Reciprocal sum rule for the swings of an independent-gate fin

Problem

A long, undoped silicon fin of thickness t = 20 nm lies between two independent gates, each behind an oxide of thickness t_ox = 2 nm. The temperature is T = 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute), and that of the oxide is assumed to be 3.9. All numerical results belong to this model fin, whose premises are listed in section 1.

Two sweeps are made in weak inversion, and each swing is read when the swept gate reaches V_r = 0.40 V.

In the first sweep gate 2 is held at 0 V and gate 1 is swept. At point A, where (V₁, V₂) = (V_r, 0), the swing is S₁(A) = 79.6 mV/dec.

In the second sweep gate 1 is held at 0 V and gate 2 is swept. At point B, where (V₁, V₂) = (0, V_r), the swing is S₂(B) = 79.6 mV/dec.

(a) Find the swing S₂(A) of gate 2 at point A.
(b) Find 1/S₁ + 1/S₂ at A, and the swing S_c obtained when both gates are moved from A by equal amounts.
(c) By what factor does the drain current fall when both gates are lowered from A by ΔV = 0.20 V?

1. Premises and conventions

The coordinate x runs across the fin, from the interface at gate 1 (x = 0) to the interface at gate 2 (x = t). The coordinate y runs from the source (y = 0) to the drain (y = L), and H is the height of the fin. The elementary charge is q > 0, Boltzmann's constant is k, and V_T = kT/q = 25.9 mV is the thermal voltage. The absolute permittivities of body and oxide are ε_s and ε_ox. The gate voltages are referred to the source and measured from their flat-band values, so that V₁ = V₂ = 0 gives the potential ψ = 0 throughout the undoped fin.

P1. The channel is long and the fin is tall: ψ is taken to depend on x alone, and no electrode besides the two gates couples to the body.

P2. There are no interface traps, and no current crosses the oxides.

P3. The body is fully depleted and in weak inversion: holes are absent, and the electron charge is left out of Poisson's equation.

P4. The electrons form a classical Boltzmann gas of density n = n₀ exp[(ψ − φ)/V_T]. The quasi-Fermi potential φ depends on y alone and rises from 0 at the source to V_D > 0 at the drain. The reference density is assumed to be n₀ = 1.0 × 10¹⁰ cm⁻³.

P5. The electrons drift and diffuse with a uniform mobility μ that is independent of bias, without generation or recombination. T and V_D are fixed in all sweeps.

The swing of gate i (i = 1, 2) is defined with the other gate held fixed:

1/S_i = ∂ log₁₀ I/∂V_i.   (1)

The reference swing is S₀ = V_T ln 10 = 59.5 mV/dec.

The displacement field is continuous at each interface. At x = 0 this reads ε_ox[V₁ − ψ(0)]/t_ox = −ε_s ψ′(0), and at x = t it reads ε_ox[V₂ − ψ(t)]/t_ox = ε_s ψ′(t). With the length b = ε_s t_ox/ε_ox, the electrostatic problem is

ψ″ = 0,   ψ(0) − bψ′(0) = V₁,   ψ(t) + bψ′(t) = V₂.   (2)

Here b = 6 nm, and the silicon-equivalent distance between the gates is D = t + 2b = 32 nm.

By P4 and P5 the magnitude of the drain current is I = qμH (dφ/dy) ∫ n dx, the same at every y. Integration from source to drain gives

I = (qμHV_T/L) [1 − exp(−V_D/V_T)] N,   N = n₀ ∫₀ᵗ exp[ψ(x)/V_T] dx.   (3)

N is the number of electrons per unit gate area at the source end. The factor in front of N contains neither gate voltage, so N may replace I in definition (1).

2. Wrong attempt (its answers to all three parts are false)

W1. For small changes of the two gate voltages, the chain rule gives

d log₁₀ I = dV₁/S₁ + dV₂/S₂.

W2. Moving both gates together from A means dV₁ = dV₂, so

1/S_c = 1/S₁(A) + 1/S₂(A).

W3. The oxides are equal, so reflection about the midplane of the fin exchanges the gates and turns A into B. Hence I(A) = I(B) and S₁(A) = S₂(B), in agreement with the two readings.

W4. Since A and B carry the same current, they represent the same state of weak inversion, and the swing of gate 2 can be carried over from B to A:

S₂(A) = S₂(B) = 79.6 mV/dec.   (wrong)

W5. Insertion in W2 gives

1/S₁ + 1/S₂ = 25.1 dec/V,   S_c = 39.8 mV/dec.   (wrong)

W6. With S_c constant along the step, lowering both gates by ΔV divides the current by

10^(ΔV/S_c) = 1.06 × 10⁵.   (wrong)

3. The symptom

The attempt has produced a common swing of 39.8 mV/dec, which is below S₀ = 59.5 mV/dec. The premises exclude this value, as a shift of both gates shows.

Let ψ(x) solve (2) for the voltages V₁ and V₂, and add the same amount δ to both. The function ψ(x) + δ has the same derivatives as ψ(x), so it satisfies the differential equation and both new boundary conditions. It is the sole solution, because the two conditions fix the two constants of a linear function. By (3),

I(V₁ + δ, V₂ + δ) = exp(δ/V_T) I(V₁, V₂).   (4)

The common swing is therefore S₀ at every bias point at which the premises hold. To reach the value in W5, the potential in the fin would have to rise by S₀/S_c = 1.50 V for each volt added to both gates, whereas (2) makes it rise by one volt.

The symptom can be seen in the readings before any sum is formed. By W2 and (4), two equal swings taken at one bias point must each be 2S₀ = 119 mV/dec. The two readings are equal and both smaller than 2S₀, so they cannot belong to one bias point.

4. The faulty line

The fault is in W4. Lines W1 and W2 are the chain rule, with both partial derivatives taken at A. Line W3 follows from the symmetry of (2) and (3). Lines W5 and W6 are correct operations on a false input; the constancy of S_c used in W6 follows from (4).

The mirror symmetry states that I(V₁, V₂) = I(V₂, V₁). Differentiation gives

S₁(A) = S₂(B)   and   S₂(A) = S₁(B).   (5)

The symmetry exchanges the gates and the bias points together. It equates S₁ and S₂ at a single point when that point is its own mirror image, V₁ = V₂, and A is not such a point.

Equal currents do not supply the missing equality. By (3) they imply equal values of the integral N, and leave open how the electrons are distributed across the fin. At A the potential is highest at x = 0, and the electrons gather next to gate 1. At B they gather next to gate 2. Each reading is thus the swing of the gate nearer to the electrons, whereas W2 needs one near gate and one far gate.

5. Mended derivation

Step 1. The potential.

The solution of (2) is

ψ(x) = w₁(x)V₁ + w₂(x)V₂,
w₁(x) = (t + b − x)/D,   w₂(x) = (b + x)/D.   (6)

Both weights are positive in the fin, and at every x

w₁(x) + w₂(x) = 1.   (7)

Step 2. The response of the current to one gate.

Define the average of a function f(x) over the electron distribution at the given bias point by

⟨f⟩ = ∫₀ᵗ f exp(ψ/V_T) dx / ∫₀ᵗ exp(ψ/V_T) dx,

and call x_c = ⟨x⟩ the charge centroid. Since ∂ψ/∂V_i = w_i, differentiation of (3) under the integral sign gives

∂ ln I/∂V_i = ⟨w_i⟩/V_T.

The weights are linear in x, so ⟨w_i⟩ = w_i(x_c). With log₁₀ I = ln I/ln 10, definition (1) becomes

S₀/S₁ = (t + b − x_c)/D,   S₀/S₂ = (b + x_c)/D.   (8)

Each swing is set by the position of the centroid at the bias point where that swing is read.

Step 3. The sum rule.

At one common bias point the same x_c stands in both parts of (8) and cancels from their sum, which is (t + 2b)/D = 1. Hence

1/S₁ + 1/S₂ = 1/S₀ = q/(kT ln 10).   (9)

This is the reciprocal sum rule. It holds under P1 to P5, with both swings taken at the same (V₁, V₂), and together with W2 it reproduces S_c = S₀ from (4).

A fixed charge in a fully depleted body adds to (6) a term ψ_f(x) that is independent of the gate voltages. This term changes x_c but leaves ∂ψ/∂V_i = w_i intact, so (8) and (9) also hold for a doped body that meets the same premises.

Step 4. The centroid in the undoped fin.

Introduce the potential drop across the fin in units of V_T,

u = [ψ(0) − ψ(t)]/V_T = (V₁ − V₂) t/(D V_T).   (10)

Then (6) reads ψ/V_T = (V₁ + V₂)/(2V_T) + u(1/2 − x/t), and the integral in (3) is

N = n₀ t exp[(V₁ + V₂)/(2V_T)] sinh(u/2)/(u/2).   (11)

The electron density is proportional to exp(−ux/t), and its first moment gives

x_c/t = 1/u − 1/(eᵘ − 1) = [1 − Λ(u/2)]/2,   (12)

where Λ(z) = coth z − 1/z is the Langevin function. It is odd and begins as z/3, so x_c = t/2 at u = 0, and reversing the sign of u turns x_c into t − x_c. Insertion in (8) gives

S₀/S₁ = [1 + (t/D)Λ(u/2)]/2,   S₀/S₂ = [1 − (t/D)Λ(u/2)]/2.   (13)

Direct differentiation of the logarithm of (11) gives the same two expressions.

Step 5. The values at A.

At A, equation (10) gives u_A = 9.67, and (12) puts the centroid at x_c(A) = 2.07 nm. Equation (8) then returns the reading S₁(A) = 79.6 mV/dec. The swing of gate 2 at the same point follows from (8), or from that reading and the sum rule:

S₂(A) = [1/S₀ − 1/S₁(A)]⁻¹ = 236 mV/dec.

At B the drop is −u_A, and the centroid lies at x_c(B) = 17.9 nm. Between the two readings it has moved by 15.9 nm in a fin that is 20 nm thick.

A third point C with the same current lies on the line V₁ = V₂. By (11), its gate voltage is

V_C = V_r/2 + V_T ln[sinh(u_A/2)/(u_A/2)] = 0.266 V.

The three points of equal current compare as follows, with the swings in mV/dec.

Point | V₁ (V) | V₂ (V) | x_c (nm) | S₁ | S₂ | S₀/S₁ + S₀/S₂
A | 0.400 | 0 | 2.07 | 79.6 | 236 | 1.000
C | 0.266 | 0.266 | 10 | 119 | 119 | 1.000
B | 0 | 0.400 | 17.9 | 236 | 79.6 | 1.000

Each row obeys (9), although the individual swings change from row to row at constant current. The wrong attempt combined S₁ from the first row with S₂ from the last.

Step 6. Consistency with weak inversion.

A sheet of charge Q per unit area at position x is coupled to the gates by the capacitances per unit area ε_s/(b + x) and ε_s/(t + b − x), in parallel. The potential it produces is largest in magnitude at the sheet, where it equals Q(b + x)(t + b − x)/(ε_s D). Since

(b + x)(t + b − x) = D²/4 − (x − t/2)²,

this magnitude is at most |Q|D/(4ε_s). By superposition, the electron charge left out in P3 would shift ψ by at most qND/(4ε_s).

At A, equation (11) gives N = 5.96 × 10⁸ cm⁻², and the bound is 0.074 mV, less than a hundredth of V_T. Points B and C have the same N. Every other bias point used here has a smaller N, because N increases with each gate voltage, and the electron density decreases from source to drain. The bound therefore covers all of them.

6. Size of the error

Take S₁ at any point A and S₂ at any point B. The centroids in the two parts of (8) no longer need to be equal, and the sum becomes

S₀/S₁(A) + S₀/S₂(B) = 1 + η,   η = [x_c(B) − x_c(A)]/D.   (14)

The relative error η of the reciprocal sum is the displacement of the centroid divided by the silicon-equivalent distance between the gates.

The condition for η to vanish follows from the motion of the centroid. The electron density is proportional to exp[−(V₁ − V₂)x/(DV_T)], so x_c depends on the gate voltages through their difference, and differentiation of the average gives

dx_c/d(V₁ − V₂) = −(⟨x²⟩ − ⟨x⟩²)/(DV_T).   (15)

The variance in the bracket is positive, so x_c decreases strictly as V₁ − V₂ grows. Two swings from different points therefore satisfy the sum rule if and only if V₁ − V₂ is the same at both points. Equal current is not sufficient, as A and B show. It is not necessary either, since a common shift of both gates changes the current and leaves the centroid in place.

The reciprocal sum at one bias point is compared in the figure with the wrong sum, which takes S₂ from the mirror point, as a function of V₁ − V₂ for t = 20 nm, t_ox = 2 nm and T = 300 K. The two terms S₀/S₁ and S₀/S₂ of (13) move in opposite directions and always add to 1, whereas the wrong sum equals 1 only at V₁ = V₂. The readings at A (V₁ − V₂ = 0.40 V) and B (−0.40 V) each lie on the upper of the two single-gate curves, and so add to 1.50.

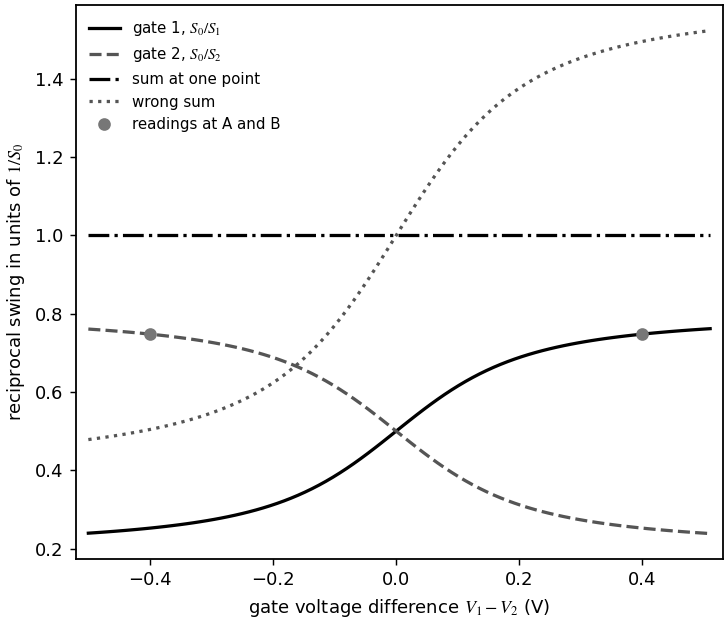

For the mirror points of the problem, (12) and (14) give

η = (t/D) Λ(u_A/2) = 0.496,   u_A = V_r t/(DV_T).   (16)

The errors in the three answers follow from this one number.

In part (a), equation (13) gives the true swing S₂(A) = 2S₀/(1 − η), while the attempt used 2S₀/(1 + η). The true value exceeds the wrong one by the factor (1 + η)/(1 − η) = 2.97.

In part (b), the reciprocal sum is too large by 49.6 percent. The wrong common swing is S₀/(1 + η), which is too small by 19.7 mV/dec, or by the fraction η/(1 + η) = 33.1 percent of the true value.

In part (c), the attempt divides the current by exp[(1 + η)ΔV/V_T] instead of exp(ΔV/V_T). The current that remains after the step is larger than the attempt predicts by the factor exp(ηΔV/V_T) = 46.3.

The error depends on the voltage at which the two swings are read. For the same fin, (16) gives the following values; the true common swing is 59.5 mV/dec in every row.

V_r (V) | Centroid displacement (nm) | η | Wrong S_c (mV/dec) | Shortfall of S_c (percent)
0.02 | 1.61 | 0.0502 | 56.7 | 4.78
0.10 | 7.37 | 0.230 | 48.4 | 18.7
0.20 | 12.0 | 0.376 | 43.2 | 27.4
0.40 | 15.9 | 0.496 | 39.8 | 33.1

To first order in u_A, equation (16) reduces to η = t²V_r/(6D²V_T), so the error is of first order in the separation of the two bias points. By (15) it grows monotonically with V_r. Solving (16) shows that η stays below 0.01 for V_r below 3.97 mV.

Both centroids lie inside the fin, so their displacement is less than t and η < t/D = 0.625. For this fin the slip thus yields, at any positive V_r within the premises, a common swing between S₀/(1 + t/D) = 36.6 mV/dec and S₀.

7. Correct answers

(a) S₂(A) = 236 mV/dec.

(b) At the common point A, 1/S₁ + 1/S₂ = q/(kT ln 10) = 16.8 dec/V, and S_c = 59.5 mV/dec.

(c) The current falls by the factor exp(ΔV/V_T) = 2290.